**Comment 1. Objects and conventions.** Take one row of an SRAM array with a 4:1 column multiplexer. The word line is fixed, so addresses 0 to 3 choose among columns 0 to 3. Write $n$ for the number of addresses, which equals the number of columns; here $n=4$. Let $S(a)$ be the set of columns that address $a$ connects to the data path. "Static" means that $S$ does not change during the test and is the same for reads and writes.

The decoder is sound when each $S(a)$ holds one column and no two addresses share a column. Such a map is a permutation, which merely relabels the columns. Every other map is a fault. This covers the four standard types: an address without a column, a column without an address, an address with several columns, and a column with several addresses.

A march element applies its operations to one address, then moves to the next. The sign $\Uparrow$ means ascending addresses, $\Downarrow$ descending, and $\Updownarrow$ either order. The operation $rx$ reads and expects $x$; $wx$ writes $x$; $\bar x$ is the complement of $x$.

**Comment 2. What a faulty access does.** The premises are:

- A write reaches every column in $S(a)$, and a read changes no cell.
- If the selected columns agree, a read returns their common value.
- If they disagree, a read may return either value.
- If $S(a)$ is empty, every read at $a$ returns the same fixed value.

The third premise decides whether the address order matters.

**Comment 3. A wrong attempt.** *The following argument is wrong, and so is its answer.*

> Use the test
> $$\Updownarrow(w0);\quad \Uparrow(r0,w1);\quad \Uparrow(r1,w0).$$
> An address without a column returns a fixed value, so it fails either $r0$ or $r1$. If every address has a column and the map is faulty, two addresses $a<b$ share some column $c$. In the first ascending element, address $a$ leaves a 1 in $c$. Address $b$ is then read with expected value 0. Since $c$ belongs to $S(b)$, the read returns 1 and the test fails. Hence all faults are detected.
>
> In the 4:1 multiplexer, consider one unwanted link, by which an address turns on a second column besides its own. There are 12 such links, and the test detects all 12.

**Comment 4. The symptom.** Let address 2 turn on column 1 as well as column 2, so that $S(2)=\{1,2\}$, while the other addresses are sound. Write 1 at address 1, write 0 at address 2, then read address 1. The second write has also cleared column 1, so the read returns 0 instead of 1. The memory is faulty.

To run the test, a rule for disagreeing columns is needed. Let $v_c$ be the bit stored in column $c$. A stored 1 discharges the complement line of the sense pair, and a stored 0 discharges the true line. With constant currents, equal capacitance $C$ on both lines and sensing time $t$, the voltage of the true line minus that of the complement line is

$$\Delta V=\frac{t}{C}\left[I_\mathrm{o}(2v_\mathrm{o}-1)+I_\mathrm{e}(2v_\mathrm{e}-1)\right].$$

The subscript o denotes the address's own column and e the extra one. For a read without an extra column, the second term is absent; the same $C$ is used for every read. The amplifier returns 1 for $\Delta V>V_\mathrm{os}$ and 0 for $\Delta V<-V_\mathrm{os}$.

The model uses assumed values: $I_\mathrm{o}$ = 40 µA, $I_\mathrm{e}$ = 25 µA through a weakly conducting extra switch, $C$ = 100 fF, $t$ = 0.3 ns and $V_\mathrm{os}$ = 20 mV. The write driver is assumed to overwrite both columns. When the two columns disagree, the signal has magnitude 45 mV and the sign set by the own column. The own column therefore wins for both stored values.

The contents immediately before each read are then:

| Element | Address | $(v_0,v_1,v_2,v_3)$ | Expected | Returned |
|---|---:|---|---:|---:|
| $\Uparrow(r0,w1)$ | 0 | $(0,0,0,0)$ | 0 | 0 |
| | 1 | $(1,0,0,0)$ | 0 | 0 |
| | 2 | $(1,1,0,0)$ | 0 | 0 |
| | 3 | $(1,1,1,0)$ | 0 | 0 |
| $\Uparrow(r1,w0)$ | 0 | $(1,1,1,1)$ | 1 | 1 |
| | 1 | $(0,1,1,1)$ | 1 | 1 |
| | 2 | $(0,0,1,1)$ | 1 | 1 |
| | 3 | $(0,0,0,1)$ | 1 | 1 |

Every read passes, although three ordinary operations expose the fault. This contradicts the claimed complete detection.

**Comment 5. The faulty line.** The error is the sentence "Since $c$ belongs to $S(b)$, the read returns 1." Membership of $c$ in $S(b)$ guarantees that value only if all other columns in $S(b)$ also hold 1. At address 2 in the table, column 1 holds 1 but column 2 still holds 0. The read may return the expected 0.

The second ascending element repeats the same situation with the bits exchanged. Address 1 is again visited before address 2, so address 2 writes to column 1 only the value that column 1 already holds. The next visit to address 1 belongs to a new element, and when that element starts, all columns hold the same value.

**Comment 6. The mended statement.** Under the premises of Comment 2, a march test detects every static decoder fault if it contains

$$\Uparrow(rx,\ldots,w\bar x)\quad\text{and}\quad\Downarrow(r\bar x,\ldots,wx)$$

for one choice of $x\in\{0,1\}$. Before each element, every address must have been last written with the value that the element's first read expects. The dots stand for any further reads and writes at the same address, with expected values that a sound memory satisfies.

**Comment 7. Proof, first part: an empty address.** If $S(a)$ is empty, address $a$ is read once with expected value $x$ and once with expected value $\bar x$. Its fixed response fails one of these reads. From here on, every $S(a)$ is nonempty.

**Comment 8. Proof, second part: what the ascending element forces.** Call a column *new* at address $b$ if it belongs to $S(b)$ but to no set visited earlier in the element. Every column visited earlier holds $\bar x$, because each earlier visit ended with $w\bar x$. If $S(b)$ had no new column, all its columns would hold $\bar x$, and the first read at $b$ would fail.

To escape detection, each of the $n$ addresses must therefore contribute at least one new column. There are $n$ columns, so each address contributes exactly one. Call it $\pi(b)$. Then

$$\pi(b)\in S(b)\subseteq\{\pi(0),\pi(1),\ldots,\pi(b)\}.$$

This still permits links to columns visited earlier. Address 2 in Comment 4 has such a link, which is why the ascending element can miss it.

**Comment 9. Proof, third part: what the descending element adds.** The same count applies in descending order, with $x$ and $\bar x$ exchanged. To escape, each address must contribute exactly one column that belongs to no higher address.

Address $n-1$ comes first, so all its columns are new. It therefore has one column, and $S(n-1)=\{\pi(n-1)\}$. Now suppose that $S(k)=\{\pi(k)\}$ for every $k>a$. By Comment 8, $S(a)$ contains none of these columns, so all columns of $S(a)$ are new in the descending element. There is exactly one, and $S(a)=\{\pi(a)\}$.

By induction, a map that escapes both elements is a permutation. Hence every faulty map fails at least one read. $\blacksquare$

**Comment 10. The example again.** Replace the last element of the wrong test by its descending form:

$$\Updownarrow(w0);\quad \Uparrow(r0,w1);\quad \Downarrow(r1,w0).$$

The descending element starts from $(1,1,1,1)$. Address 3 clears column 3. Address 2 reads 1, then clears columns 1 and 2. Address 1 now meets the contents $(1,0,0,0)$. It selects column 1 alone, so no disagreement can hide the error. The signal is −120 mV, the amplifier returns 0, and the expected value is 1. The test fails, as it should.

Both tests use $n+2n+2n=5n$ operations, which is 20 for this row. The mend changes the order and adds no operation.

**Comment 11. What initialisation and $x$ contribute.** Initialisation lets a sound memory pass the first reads. The counting argument uses the values written by earlier visits within the same element, so it does not depend on the initial contents. It also treats both values of $x$ alike, so one choice suffices.

**Comment 12. Why a wired-AND picture hides the slip.** Suppose that every disagreement returns 0, at all addresses. Let $a<b$ share column $c$. In the element $\Uparrow(r1,w0)$, address $a$ leaves 0 in $c$ before $b$ is read. The read at $b$ then returns 0 whatever its other columns hold, and fails. If every disagreement returns 1, the element $\Uparrow(r0,w1)$ fails in the same way.

Under either fixed rule, two ascending elements do detect all shared columns. The escape in Comment 4 needs a read whose winner follows the own column, so that the returned value changes with the stored data. The mended proof needs no fixed rule.

**Comment 13. When the own column wins.** In the sensing model, the own column prevails with sufficient signal if

$$I_\mathrm{e}<I_\mathrm{o}-\frac{C V_\mathrm{os}}{t}.$$

For the assumed values, the limit is 33.3 µA, and the chosen extra current lies below it. If instead $I_\mathrm{e}>I_\mathrm{o}+CV_\mathrm{os}/t$, the extra column wins and the ascending elements fail at address 2. Between these limits, the model leaves the returned value open.

How much extra current can the own column withstand? The plot shows the signal at address 2 for the read $r1$ in the second ascending element, as $I_\mathrm{e}$ varies at fixed $I_\mathrm{o}$ = 40 µA, $C$ = 100 fF, $t$ = 0.3 ns and $V_\mathrm{os}$ = 20 mV. The signal falls linearly: it drops below $+V_\mathrm{os}$ at 33.3 µA, where the expected 1 is no longer certain, and below $-V_\mathrm{os}$ at 46.7 µA, beyond which the read returns 0 and exposes the fault.

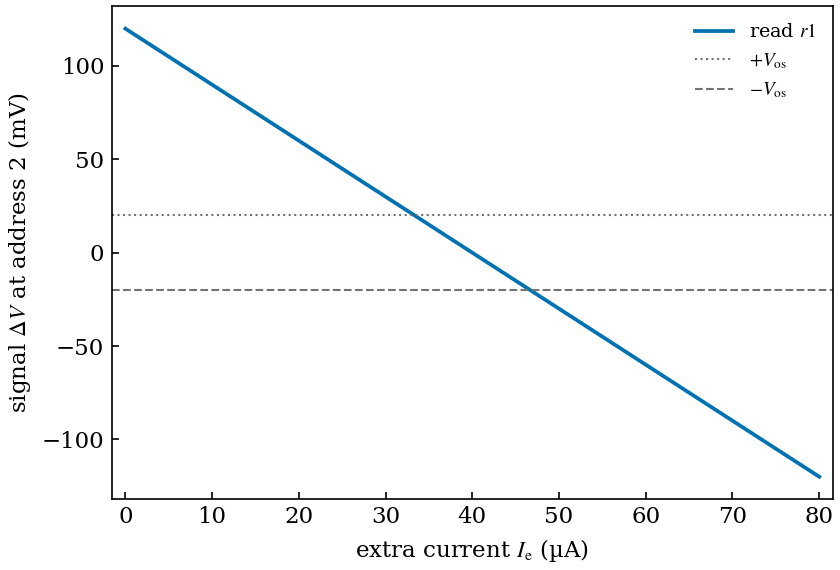

**Comment 14. Size of the error for single links.** Let address $p$ also turn on column $q\ne p$, with all other connections sound and the currents of Comment 4.

- If $p<q$, address $p$ overwrites column $q$ before address $q$ reads it. The ascending element detects the fault.
- If $p>q$, address $q$ has already been read when address $p$ overwrites its column. At $p$ itself, the own column wins. Both ascending elements pass.

The second case contains $n(n-1)/2$ of the $n(n-1)$ links. For the 4:1 multiplexer, the wrong test misses 6 of 12 links. Its claimed coverage of 100% is really 50%, an overstatement of 50 percentage points. The mended test detects all 12.

**Comment 15. Size of the error for combined links.** Now allow any combination of extra links, with each address keeping its own column. There are $2^{n(n-1)}-1$ faulty maps, here 4095. Disagreeing reads may again return either value.

A map can escape the two ascending elements if each address contributes exactly one new column. Address 0 then has column 0 alone. Address 1 has its own column as the new one, and may also have column 0. Continuing upward, address $b$ may link to any of the $b$ lower columns and to no higher one. This leaves $n(n-1)/2$ free links and $2^{n(n-1)/2}-1$ faulty maps without guaranteed detection.

Here that is 63 maps, or 1.54% of the faulty maps in this class.  With the descending element in place, the number without guaranteed detection is zero.